\section*{Signal-to-noise gain of time-delay integration}

\noindent\textbf{Lecturer.} The time-delay-integration sensor considered here is a charge-coupled device whose charge packets travel with the image. Let the image of a wafer move along a pixel column at speed $v$, and let the pixel pitch be $p$. Every packet is shifted by one pixel once per line period
\begin{equation}
\tau=\frac{p}{v}.
\end{equation}
In one period the image advances by $v\tau=p$, which is one pixel. A packet therefore keeps pace with one patch of the wafer image, to within one pitch, while it crosses $M$ stages. It collects charge in each stage and is read once, after the last.

\medskip\noindent\textbf{Student.} Averaging $M$ independent, equally noisy readings improves the signal-to-noise ratio by $\sqrt M$. Why should $M$ stages give anything else?

\medskip\noindent\textbf{Lecturer.} Because here the $M$ stages share a single reading. To see what that does, we count variances from stated premises. All charges are in electrons.
\begin{enumerate}
\item The illumination is constant, and the patch is uniform over the one-pitch slip between image and packet. Stage $k$ adds $n_k$ photoelectrons, a Poisson number with the same mean $S>0$ for every $k$.
\item Stage $k$ also adds $d_k$ dark electrons, a Poisson number with mean $D\ge 0$.
\item The $2M$ numbers $n_k$ and $d_k$ are mutually independent.
\item A transfer moves the whole packet, without loss or added charge, and no stage saturates.
\item The one reading adds an error $e$ with mean zero and variance $r^2$, independent of the charge. The output is linear in the charge.
\item The mean dark charge and the electrical offset are known and are subtracted.
\end{enumerate}
The signal-to-noise ratio, SNR, is by convention the mean of the corrected signal divided by its standard deviation. It is an amplitude ratio, not a power ratio.

\medskip\noindent\textbf{Student.} You will want the variance of a Poisson number to equal its mean. I would like to see that.

\medskip\noindent\textbf{Lecturer.} Let $n$ be Poisson with mean parameter $\mu$, so that its probabilities are $e^{-\mu}\mu^n/n!$. The term $n=0$ drops out of the first moment, and a factor $n$ cancels against the factorial:
\begin{equation}
\langle n\rangle=\mu\,e^{-\mu}\sum_{n=1}^{\infty}\frac{\mu^{n-1}}{(n-1)!}=\mu .
\end{equation}
The sum is the exponential series for $e^{\mu}$. The same cancellation, done twice, gives
\begin{equation}
\langle n(n-1)\rangle=\mu^2e^{-\mu}\sum_{n=2}^{\infty}\frac{\mu^{n-2}}{(n-2)!}=\mu^2 .
\end{equation}
Since $n^2=n(n-1)+n$, the variance is
\begin{equation}
\mathrm{Var}(n)=\langle n^2\rangle-\langle n\rangle^2=\mu^2+\mu-\mu^2=\mu .
\end{equation}
So each $n_k$ has variance $S$ and each $d_k$ has variance $D$.

\medskip\noindent\textbf{Student.} Now you will add the variances. But the packet in stage 7 still holds everything it held in stage 6. Those two charges are surely correlated.

\medskip\noindent\textbf{Lecturer.} They are. Write the charge after stage $k$ as
\begin{equation}
Q_k=\sum_{i=1}^{k}(n_i+d_i).
\end{equation}
For $j\le k$, the charges $Q_j$ and $Q_k$ share their first $j$ increments, so their covariance is $j(S+D)$. Yet we never add $Q_j$ to $Q_k$. We read $Q_M$, which is a sum of increments, and the increments are independent by premise 3. For any sum of random numbers $X_i$,
\begin{equation}
\mathrm{Var}\Bigl(\sum_i X_i\Bigr)=\sum_i\mathrm{Var}(X_i)+\sum_{i\ne j}\mathrm{Cov}(X_i,X_j),
\end{equation}
and independence makes each covariance on the right zero. With $M$ photoelectron terms and $M$ dark terms this leaves
\begin{equation}
\langle Q_M\rangle=M(S+D),\qquad \mathrm{Var}(Q_M)=M(S+D).
\end{equation}

\medskip\noindent\textbf{Student.} The sensor delivers volts, not electrons. Does the amplifier's conversion factor not enter the result?

\medskip\noindent\textbf{Lecturer.} Let us put it in and see. With offset $U_0$ and conversion factor $g\neq0$, in volts per electron, the output is
\begin{equation}
U=U_0+g\,(Q_M+e).
\end{equation}
The corrected signal, referred back to electrons, is
\begin{equation}
Y=\frac{U-U_0}{g}-MD=Q_M+e-MD .
\end{equation}
The factor $g$ has cancelled. The mean of $e$ is zero, so
\begin{equation}
\langle Y\rangle=M(S+D)-MD=MS .
\end{equation}
Subtracting the constant $MD$ changes no variance, and $e$ is independent of $Q_M$, so
\begin{equation}
\mathrm{Var}(Y)=M(S+D)+r^2 .
\end{equation}
Dividing the mean by the square root of the variance gives
\begin{equation}
\mathrm{SNR}_M=\frac{MS}{\sqrt{M(S+D)+r^2}} .
\end{equation}
The signal and the Poisson variance each carry a factor $M$. The read variance carries none, because the packet was read once.

\medskip\noindent\textbf{Student.} You removed the dark charge from the mean but left it under the root. If I subtract the dark signal, should its noise not go as well?

\medskip\noindent\textbf{Lecturer.} What you subtract is the mean $MD$. The number of dark electrons in this particular packet differs from that mean, and the difference stays in $Y$.

\medskip\noindent\textbf{Student.} And if I have to measure the mean first, from dark scans?

\medskip\noindent\textbf{Lecturer.} Then premise 6 is replaced by an estimate. Take $K$ independent dark scans at the same line period. Each has variance $MD+r^2$, so their average has variance $(MD+r^2)/K$. That average is independent of the exposed scan, and the variance of a difference of independent numbers is the sum of their variances:
\begin{equation}
\mathrm{Var}(Y_K)=M(S+D)+r^2+\frac{MD+r^2}{K}.
\end{equation}
The last term vanishes as $K\to\infty$, which brings back premise 6. We keep that premise from here on.

\medskip\noindent\textbf{Student.} Fine. Now compare $M$ stages with one.

\medskip\noindent\textbf{Lecturer.} The comparison holds $S$, $D$ and $r$ fixed, so the single stage has the same line period and the same amplifier. Setting $M=1$ gives
\begin{equation}
\mathrm{SNR}_1=\frac{S}{\sqrt{S+D+r^2}} .
\end{equation}
The gain $G$ is the ratio of the two, in which the signal $S$ of the numerators cancels:
\begin{equation}
G=\frac{\mathrm{SNR}_M}{\mathrm{SNR}_1}=M\sqrt{\frac{S+D+r^2}{M(S+D)+r^2}} .
\end{equation}
Divide numerator and denominator under the root by $S+D$, which is positive, and define
\begin{equation}
\rho=\frac{r^2}{S+D},
\end{equation}
the ratio of read variance to Poisson variance in one stage. Then
\begin{equation}
G=M\sqrt{\frac{1+\rho}{M+\rho}} .
\end{equation}
Two numbers, $M$ and $\rho$, fix the gain.

\medskip\noindent\textbf{Student.} Where is my $\sqrt M$?

\medskip\noindent\textbf{Lecturer.} At one end of the range. In the shot-noise limit, $\rho\to0$ at fixed $M$, the root tends to $1/\sqrt M$. In the read-noise limit, $\rho\to\infty$ at fixed $M$, it tends to 1. Hence
\begin{equation}
\lim_{\rho\to0}G=\sqrt M,\qquad \lim_{\rho\to\infty}G=M .
\end{equation}
Here ``shot noise'' includes the Poisson noise of the dark charge.

\medskip\noindent\textbf{Student.} Two end points do not tell me what happens between them. Could the gain overshoot $M$, or dip below $\sqrt M$?

\medskip\noindent\textbf{Lecturer.} Differentiate the logarithm of $G$ with respect to $\rho$:
\begin{equation}
\frac{\partial\ln G}{\partial\rho}=\frac12\left(\frac1{1+\rho}-\frac1{M+\rho}\right)=\frac{M-1}{2(1+\rho)(M+\rho)} .
\end{equation}
For $M>1$ this is positive at every $\rho\ge0$. The gain climbs steadily from the first limit to the second, and for finite $\rho>0$ it obeys
\begin{equation}
\sqrt M<G<M .
\end{equation}

\medskip\noindent\textbf{Student.} That sounds perverse. A larger $r$ gives a larger gain, so I should buy a noisier amplifier?

\medskip\noindent\textbf{Lecturer.} No, because a gain is a ratio, and its denominator suffers too. At fixed $M$, $S$ and $D$,
\begin{equation}
\frac{\partial\ln\mathrm{SNR}_M}{\partial(r^2)}=-\frac{1}{2\,[M(S+D)+r^2]} .
\end{equation}
This is negative for every $M$, so more read noise lowers the SNR of both sensors. The magnitude is larger for $M=1$ than for $M>1$. The single stage loses the greater fraction, and the ratio rises while both SNRs fall.

\medskip\noindent\textbf{Student.} Then let me pin down the read-noise limit. If the read variance far exceeds the Poisson variance of one stage, may I claim a gain of $M$?

\medskip\noindent\textbf{Lecturer.} Not from that alone. The Poisson variance grows along the column, and the read variance has to dominate at its end as well. The gain approaches $M$ when $\rho/M$ is large, that is, when $r^2\gg M(S+D)$. To see the case between, take $\rho>0$ and rewrite the gain without approximation:
\begin{equation}
G=\sqrt{M\rho}\;\sqrt{\frac{1+1/\rho}{1+\rho/M}} .
\end{equation}
If $\rho$ is large but $\rho/M$ is small, the second root is close to 1 and the gain is close to $\sqrt{M\rho}$. Read noise then rules the single stage, while Poisson noise rules the full column.

\medskip\noindent\textbf{Student.} I still want to defend my averaging argument. Suppose I read every stage separately and add the $M$ numbers in a computer. I collect the same photons.

\medskip\noindent\textbf{Lecturer.} You do, and the mean signal is again $MS$. But now there are $M$ readings. Let their errors be independent, each of variance $r^2$. The read variances add up to $Mr^2$, and
\begin{equation}
\mathrm{SNR}_{\mathrm{sep}}=\frac{MS}{\sqrt{M(S+D+r^2)}}=\sqrt M\;\mathrm{SNR}_1 .
\end{equation}
That is your $\sqrt M$, and it holds at any $\rho$. Adding the charge before the reading removes $(M-1)r^2$ from the variance. The advantage over separate readings is
\begin{equation}
\frac{\mathrm{SNR}_M}{\mathrm{SNR}_{\mathrm{sep}}}=\frac{G}{\sqrt M}=\sqrt{\frac{M(1+\rho)}{M+\rho}} .
\end{equation}

\medskip\noindent\textbf{Student.} Does this advantage grow without bound as I add stages?

\medskip\noindent\textbf{Lecturer.} At fixed $\rho$ it does not. The fraction $M/(M+\rho)$ tends to 1 as $M\to\infty$, so the advantage tends to $\sqrt{1+\rho}$. Once the Poisson variance dominates the column, a single reading has no more read noise worth removing.

\medskip\noindent\textbf{Student.} Then what does the next stage buy me? I would like a local measure, not a comparison with the first stage.

\medskip\noindent\textbf{Lecturer.} Treat $M$ as a continuous variable in the formula and take the logarithmic slope at fixed $S$, $D$ and $r$. The numerator $MS$ contributes 1, and the square root in the denominator subtracts half the logarithmic slope of the variance:
\begin{equation}
\gamma=\frac{\partial\ln\mathrm{SNR}_M}{\partial\ln M}=1-\frac12\,\frac{M}{M+\rho}=\frac{M+2\rho}{2(M+\rho)} .
\end{equation}
A small fractional increase in $M$ raises the SNR by $\gamma$ times that fraction. The slope is close to 1 for $M\ll\rho$ and tends to $1/2$ for $M\gg\rho$. At $M=\rho$, where the accumulated Poisson variance equals the read variance, it is $3/4$.

\medskip\noindent\textbf{Student.} Let me test all this on a sensor. Take wafer inspection with 96 stages, a mean signal of 200 electrons per stage and a read noise of 30 electrons.

\medskip\noindent\textbf{Lecturer.} We also need the dark charge. Let the model have an assumed mean of 5 dark electrons per stage. One stage then has a Poisson variance of 205 and a read variance of 900, both in electrons squared, so that
\begin{equation}
\rho=\frac{900}{205}=4.39 .
\end{equation}

\medskip\noindent\textbf{Student.} The read variance is the larger of the two. That is the trap you warned me about: I have to look at the end of the column.

\medskip\noindent\textbf{Lecturer.} Exactly. There the Poisson variance has grown to 19680 electrons squared, which exceeds the read variance. The two SNRs are
\begin{equation}
\mathrm{SNR}_1=\frac{200}{\sqrt{1105}}=6.02,
\end{equation}
\begin{equation}
\mathrm{SNR}_M=\frac{19200}{\sqrt{20580}}=134 .
\end{equation}
Their ratio is the gain,
\begin{equation}
G=96\,\sqrt{\frac{1+4.39}{96+4.39}}=22.2 .
\end{equation}

\medskip\noindent\textbf{Student.} My averaging argument would have given $\sqrt M=9.80$, and the read-noise limit would have given 96. The gain lies between them. What would separate readings of all the stages have achieved?

\medskip\noindent\textbf{Lecturer.} An SNR of 59.0. The single reading beats that by a factor of 2.27, against a ceiling of $\sqrt{1+\rho}=2.32$ for an endless column at the same $\rho$. The local slope at the last stage is $\gamma=0.522$. For this model sensor, a one per cent increase in the number of stages would thus raise the SNR by about 0.522 per cent.

The variance ratio $\rho$ runs along the horizontal axis of the plot, which shows the gain $G$ at fixed $M=96$. The curve climbs from the shot-noise limit $\sqrt M$ to the read-noise limit $M$. The vertical line marks our model sensor at $\rho=4.39$, on the rise between the two.

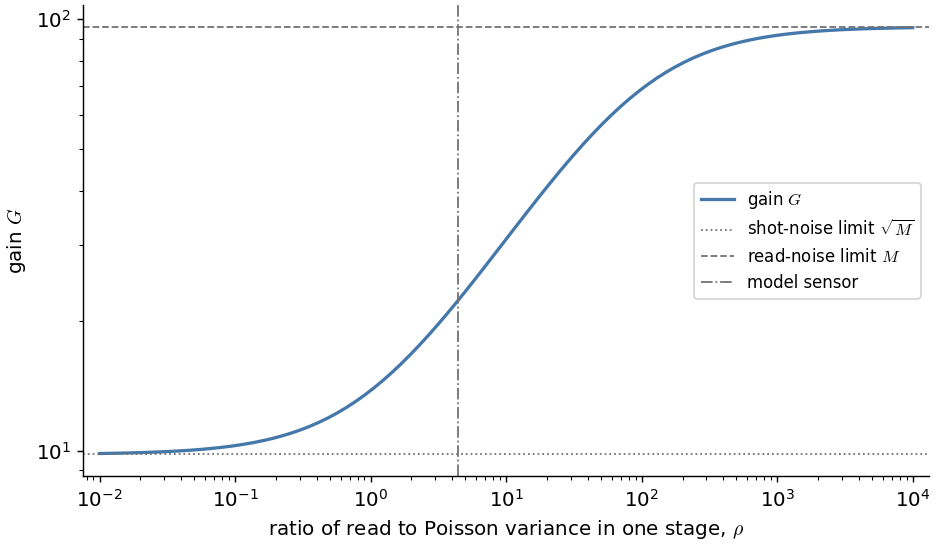

